# Dynamically weighted densities and their two limits

## Premises

I work at a fixed geometry with real orthonormal orbitals $p,q,r,s$, one-electron integrals $h_{pq}$, two-electron integrals $(pq|rs)$ in chemists' notation, and spin-summed excitation operators $\hat E_{pq}$. The model space, with projector $P$, is spanned by $N$ real orthonormal reference states $\Psi_i$ that diagonalise $PHP$ with energies $E_i$. A state has the density matrix $D_{pq}=\langle\hat E_{pq}\rangle$, and a density defines the Fock operator

$$F[D]=\sum_{pq}f_{pq}\hat E_{pq},\qquad f_{pq}=h_{pq}+\sum_{rs}D_{rs}\left[(pq|rs)-\tfrac12(pr|qs)\right].\tag{1}$$

This is a constant plus a term linear in $D$, so

$$F\Big[\sum_b c_bD^b\Big]=\sum_b c_bF[D^b]\quad\text{if}\quad\sum_b c_b=1.\tag{2}$$

The equally weighted state average is

$$D^{\rm sa}_{pq}=\frac1N\sum_i\langle\Psi_i|\hat E_{pq}|\Psi_i\rangle=\frac1N\operatorname{Tr}(P\hat E_{pq}),\qquad F^{\rm sa}=F[D^{\rm sa}].\tag{3}$$

The rotated states $|a\rangle=\sum_iT_{ia}\Psi_i$, with $T$ orthogonal, diagonalise $F^{\rm sa}$ within the model space. I assume distinct eigenvalues, which fixes these states up to sign and order. Each has a density $D^a$, a Fock operator $F^a=F[D^a]$ and an energy

$$\varepsilon_a=\langle a|H|a\rangle=\sum_iT_{ia}^2E_i.\tag{4}$$

With $\Delta_{ab}=\varepsilon_a-\varepsilon_b$ and a parameter $z\ge0$ of dimension energy$^{-2}$, I define the dynamically weighted density

$$\bar D^a=\sum_bw_{ab}D^b,\qquad w_{ab}=\frac{e^{-z\Delta_{ab}^2}}{\sum_ce^{-z\Delta_{ac}^2}}.\tag{5}$$

The weights are positive and sum to one over $b$. Hence $\bar D^a$ has the correct electron number, and (2) gives

$$\bar F^a\equiv F[\bar D^a]=\sum_bw_{ab}F^b.\tag{6}$$

For the perturbation expansion of state $a$ I take the zeroth-order Hamiltonian

$$H_0^a=\sum_b|b\rangle\langle b|\bar F^a|b\rangle\langle b|+\sum_kQ_k\bar F^aQ_k,\tag{7}$$

where the $Q_k$ are mutually orthogonal projectors that sum to $1-P$ and are independent of $a$ and $z$. The state-specific operator is (7) with $F^a$ in place of $\bar F^a$. The extended multistate (XMS) operator is

$$H_0^{\rm XMS}=PF^{\rm sa}P+\sum_kQ_kF^{\rm sa}Q_k.\tag{8}$$

The rotation precedes the weighting, so all dependence on $z$ lies in the weights.

## The limit of small $z$

Differentiating the logarithm of $w_{ab}$ gives

$$\frac{\partial w_{ab}}{\partial z}=-w_{ab}\Big(\Delta_{ab}^2-\sum_cw_{ac}\Delta_{ac}^2\Big).$$

At $z=0$ every exponential equals one and $w_{ab}=1/N$. With $m_a=N^{-1}\sum_c\Delta_{ac}^2$, the expansion is therefore

$$w_{ab}=\frac1N-\frac zN\left(\Delta_{ab}^2-m_a\right)+O(z^2).$$

The trace in (3) is the same in every orthonormal basis of the model space. Thus $N^{-1}\sum_bD^b=D^{\rm sa}$, and (6) becomes

$$\bar F^a=F^{\rm sa}-\frac zN\sum_b\left(\Delta_{ab}^2-m_a\right)F^b+O(z^2).\tag{9}$$

It remains to compare the model-space blocks, since (7) omits the off-diagonal elements that (8) keeps. For $F^{\rm sa}$ these vanish by the definition of the rotated states, so $\sum_b|b\rangle\langle b|F^{\rm sa}|b\rangle\langle b|=PF^{\rm sa}P$. Consequently

$$\lim_{z\to0}H_0^a=H_0^{\rm XMS}\quad\text{for every }a.\tag{10}$$

## The limit of large $z$

Let $K$ be the set of the $n$ states whose energy (4) equals $\varepsilon_a$, including $a$ itself, and let $F^K=n^{-1}\sum_{b\in K}F^b$. If $n=N$, all weights are $1/N$ at every $z$. Otherwise let $g>0$ be the smallest $|\Delta_{ab}|$ with $b\notin K$.

The denominator in (5) is $n+\sigma$, with

$$\sigma=\sum_{c\notin K}e^{-z\Delta_{ac}^2}\le(N-n)e^{-zg^2}.$$

I subtract $F^K$ from (6). The members of $K$ have the same weight $1/(n+\sigma)$, so their contributions cancel:

$$\bar F^a-F^K=\sum_{b\notin K}w_{ab}\left(F^b-F^K\right).$$

The remaining weights sum to $\sigma/(n+\sigma)\le\sigma/n$. In a finite orbital basis and any operator norm, the triangle inequality gives

$$\|\bar F^a-F^K\|\le\frac{N-n}{n}\,e^{-zg^2}\max_b\|F^b-F^K\|.\tag{11}$$

Hence $\bar F^a\to F^K$ as $z\to\infty$. If $\varepsilon_a$ is nondegenerate, then $F^K=F^a$ and $H_0^a$ becomes the state-specific operator. It is the operator of the rotated state, because $T$ does not depend on $z$. For $n>1$ the limit is the average over the degenerate set.

## Degenerate states

If $\varepsilon_a=\varepsilon_{a'}$, then $\Delta_{ab}=\Delta_{a'b}$ for every $b$. The two rows of weights coincide, and

$$\bar F^a=\bar F^{a'},\qquad H_0^a=H_0^{a'}\quad\text{for every }z.\tag{12}$$

To see how this equality is approached, I write $w_{ab}=w_b(\varepsilon_a)$, where $w_b(x)$ is proportional to $e^{-z(x-\varepsilon_b)^2}$ and normalised over $b$. Then

$$\frac{dw_b}{dx}=2zw_b\Big(\varepsilon_b-\sum_cw_c\varepsilon_c\Big).$$

The magnitude of the bracket is at most the spread $W=\max_b\varepsilon_b-\min_b\varepsilon_b$. Integrating from $\varepsilon_{a'}$ to $\varepsilon_a$ and summing over $b$ gives

$$\sum_b|w_{ab}-w_{a'b}|\le2zW|\Delta_{aa'}|.$$

At finite $z$ the two operators therefore merge continuously as their gap closes.

The condition in (12) concerns the rotated energies. For $N=2$, with $T$ a rotation by an angle $\chi$, equation (4) gives

$$\varepsilon_2-\varepsilon_1=(E_2-E_1)\cos2\chi.\tag{13}$$

Two degenerate reference states then share one operator, and so do two nondegenerate ones mixed at $\chi=\pi/4$. For $N=3$ with $E_1=E_2\ne E_3$, normalisation of the columns of $T$ gives $\varepsilon_a=E_1+T_{3a}^2(E_3-E_1)$, so

$$\Delta_{12}=\left(T_{31}^2-T_{32}^2\right)(E_3-E_1).$$

A degenerate pair of reference energies in a larger model space thus does not by itself imply (12).

## The two-state crossover

For $N=2$ I put $\Delta=\varepsilon_2-\varepsilon_1$. Equation (5) gives

$$w_{12}=w_{21}=\frac1{1+e^{z\Delta^2}},\qquad\eta\equiv w_{11}-w_{12}=\tanh\frac{z\Delta^2}{2}.\tag{14}$$

Inserting $w_{11}=(1+\eta)/2$ and $w_{12}=(1-\eta)/2$ in (6), I obtain

$$\bar F^{1}=F^{\rm sa}+\frac\eta2\left(F^1-F^2\right),\qquad\bar F^{2}=F^{\rm sa}-\frac\eta2\left(F^1-F^2\right).\tag{15}$$

The densities obey the same relation. So $\eta$ is the fraction of the way from the state-averaged to the state-specific operator, and it is a function of the single variable $u=\sqrt z\,|\Delta|$. Its derivatives are

$$\frac{d\eta}{du}=u\operatorname{sech}^2\frac{u^2}2,\qquad\frac{d^2\eta}{du^2}=\Big(1-2u^2\tanh\frac{u^2}2\Big)\operatorname{sech}^2\frac{u^2}2.$$

The bracket falls monotonically from one and changes sign once, at the steepest point $u_*$ = 1.022. The halfway value $\eta=1/2$ lies at $u=\sqrt{\ln3}$ = 1.048, and at $u=1$ the mixing weight is $w_{12}=1/(1+e)$ = 0.269. The switch is a smooth crossover at

$$|\Delta|\approx z^{-1/2}.\tag{16}$$

The largest slope $|d\eta/d\Delta|$ is 0.787 $\sqrt z$, which grows without bound as $z\to\infty$. The limits $z\to\infty$ and $\Delta\to0$ do not commute: taking the first one first gives $\eta=1$, and the reverse order gives $\eta=0$.

## Illustration: a model of the NaH ionic–covalent region

I place two electrons in orthonormal orbitals $A$ on Na and $B$ on H, with singly charged cores a distance $R$ apart. The core repulsion is $\gamma=q_e^2/(4\pi\epsilon_0R)$, with $q_e$ the elementary charge. The model integrals are

$$h_{AA}=-I_A-\gamma,\qquad h_{BB}=-I_B-\gamma,\qquad h_{AB}=-t,$$

$$(AA|AA)=U_A,\qquad(BB|BB)=U_B,\qquad(AA|BB)=\gamma.$$

Two-electron integrals containing the orbital product $AB$ are set to zero. I assume $I_A$ = 5 eV, $I_B$ = 14 eV, $U_A$ = 4.5 eV, $U_B$ = 13 eV, a constant $t$ = 0.4 eV, and $z^{-1/2}$ = 0.5 eV. All numbers below belong to this model.

The model space is spanned by two singlets: $|{\rm ion}\rangle$, with $B$ doubly occupied, and $|{\rm cov}\rangle=\hat E_{AB}|{\rm ion}\rangle/\sqrt2$. Their energies are $-2I_B+U_B-\gamma$ and $-I_A-I_B$, and their coupling is $-\sqrt2\,t$. Their densities in the order $(A,B)$ are $\operatorname{diag}(0,2)$ and $\operatorname{diag}(1,1)$, so $D^{\rm sa}=\operatorname{diag}(\tfrac12,\tfrac32)$. Equation (1) reduces to

$$f_{AA}=h_{AA}+\tfrac12U_AD_{AA}+\gamma D_{BB},\qquad f_{BB}=h_{BB}+\tfrac12U_BD_{BB}+\gamma D_{AA},$$

and $f_{AB}=-t-\tfrac12\gamma D_{AB}$. In the basis (cov, ion), dropping multiples of the identity,

$$H=\begin{pmatrix}-\delta/2&-\sqrt2\,t\\-\sqrt2\,t&\delta/2\end{pmatrix},\qquad F^{\rm sa}=\begin{pmatrix}\phi/2&-\sqrt2\,t\\-\sqrt2\,t&-\phi/2\end{pmatrix}.$$

Here $\delta=\delta_0-\gamma$ with $\delta_0=I_A-I_B+U_B$, and $\phi=f_{AA}-f_{BB}=\phi_0+\gamma$ with $\phi_0=I_B-I_A+\tfrac14U_A-\tfrac34U_B$. The parameters give $\delta_0$ = 4 eV and $\phi_0$ = 0.375 eV, so $\phi>0$. The reference gap is $G=E_2-E_1=\sqrt{\delta^2+8t^2}$.

I write the rotated states as

$$|1\rangle=\cos\theta\,|{\rm cov}\rangle-\sin\theta\,|{\rm ion}\rangle,\qquad|2\rangle=\sin\theta\,|{\rm cov}\rangle+\cos\theta\,|{\rm ion}\rangle.$$

Their Fock coupling $\tfrac12\phi\sin2\theta-\sqrt2\,t\cos2\theta$ vanishes for $\tan2\theta=2\sqrt2\,t/\phi$, with $0<\theta<\pi/4$. The expectation values of $H$ then differ by

$$\Delta=\delta\cos2\theta-2\sqrt2\,t\sin2\theta=\frac{\delta\phi-8t^2}{\sqrt{\phi^2+8t^2}}.\tag{17}$$

Setting $\Delta=0$ gives a quadratic in $\gamma$. Since $\delta_0\phi_0>8t^2$, it has one positive root,

$$\gamma_\times=\tfrac12\left[\delta_0-\phi_0+\sqrt{(\delta_0+\phi_0)^2-32t^2}\right],$$

which corresponds to $R_\times$ = 3.91 Å.

The Na occupations of the rotated states are $D^1_{AA}=\cos^2\theta$ and $D^2_{AA}=\sin^2\theta$, and $D_{BB}=2-D_{AA}$. The weights (14) then give the weighted occupation and the difference $S$ between the hydrogen diagonal elements of the two Fock matrices:

$$\bar D^1_{AA}=\tfrac12(1+\eta\cos2\theta),\qquad S=\bar f^{\,2}_{BB}-\bar f^{\,1}_{BB}=\eta\left(\tfrac12U_B-\gamma\right)\cos2\theta.$$

| $R$ (Å) | $G$ (eV) | $\Delta$ (eV) | $\eta$ | $\bar D^1_{AA}$ | $S$ (eV) |
|---|---|---|---|---|---|
| 3 | 1.39 | −1.02 | 0.970 | 0.974 | 1.61 |
| 3.5 | 1.14 | −0.387 | 0.291 | 0.641 | 0.674 |
| 3.91 | 1.17 | 0 | 0 | 1/2 | 0 |
| 4.5 | 1.39 | 0.421 | 0.341 | 0.663 | 1.07 |
| 6 | 1.96 | 1.05 | 0.977 | 0.952 | 3.71 |

The gap (17) has magnitude $z^{-1/2}$ at 3.40 Å and at 4.64 Å, on either side of $R_\times$. In the first and last rows, each state's operator is more than nine tenths of the way to its state-specific limit.

At $R_\times$ the reference gap is more than twice $z^{-1/2}$, and inserting it in (14) in place of $\Delta$ would give $\eta$ = 0.992. The rotated gap vanishes there, which is the case $\chi=\pi/4$ of (13). Both states of the model therefore have the XMS operator at $R_\times$, for every value of $z$.

The fraction $\eta$ is plotted against $R$ for $z^{-1/2}$ = 0.25, 0.5 and 1.0 eV, with the other model parameters unchanged. A larger $z$ narrows the dip towards the XMS limit, but all three curves reach zero at $R_\times$ = 3.91 Å. The fourth curve, with the reference gap $G$ in place of $\Delta$ and $z^{-1/2}$ = 0.5 eV, stays close to one throughout.

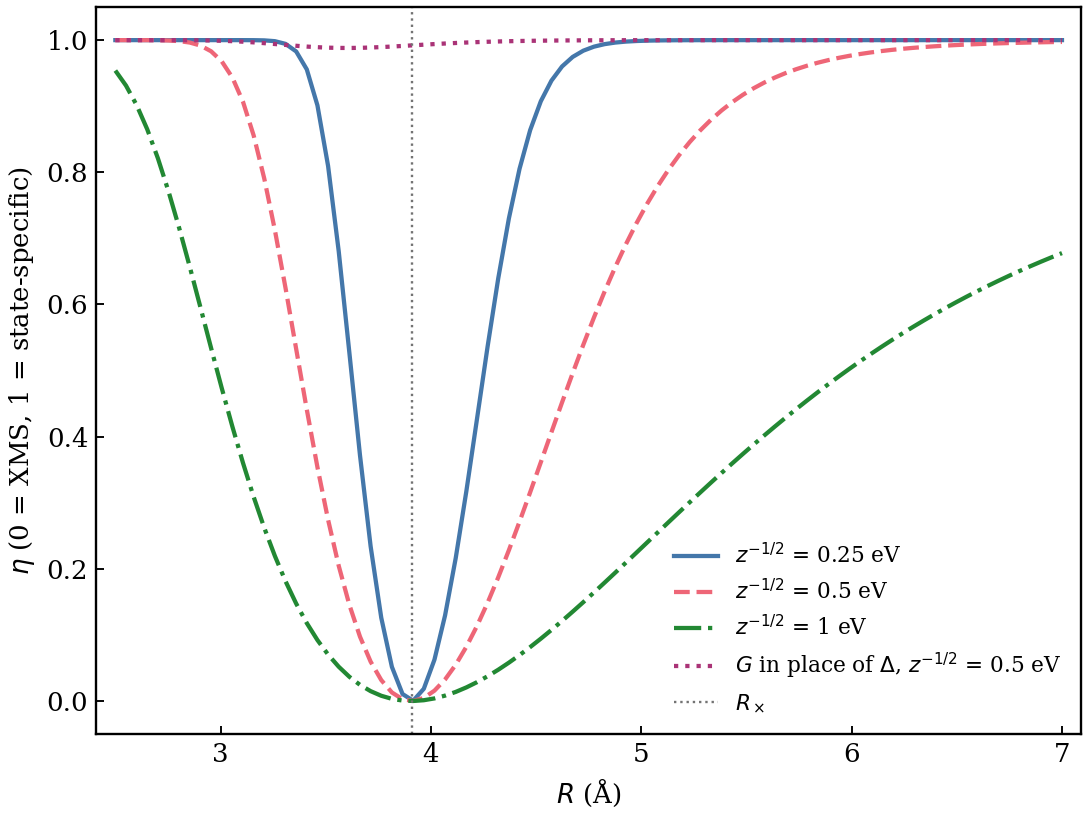

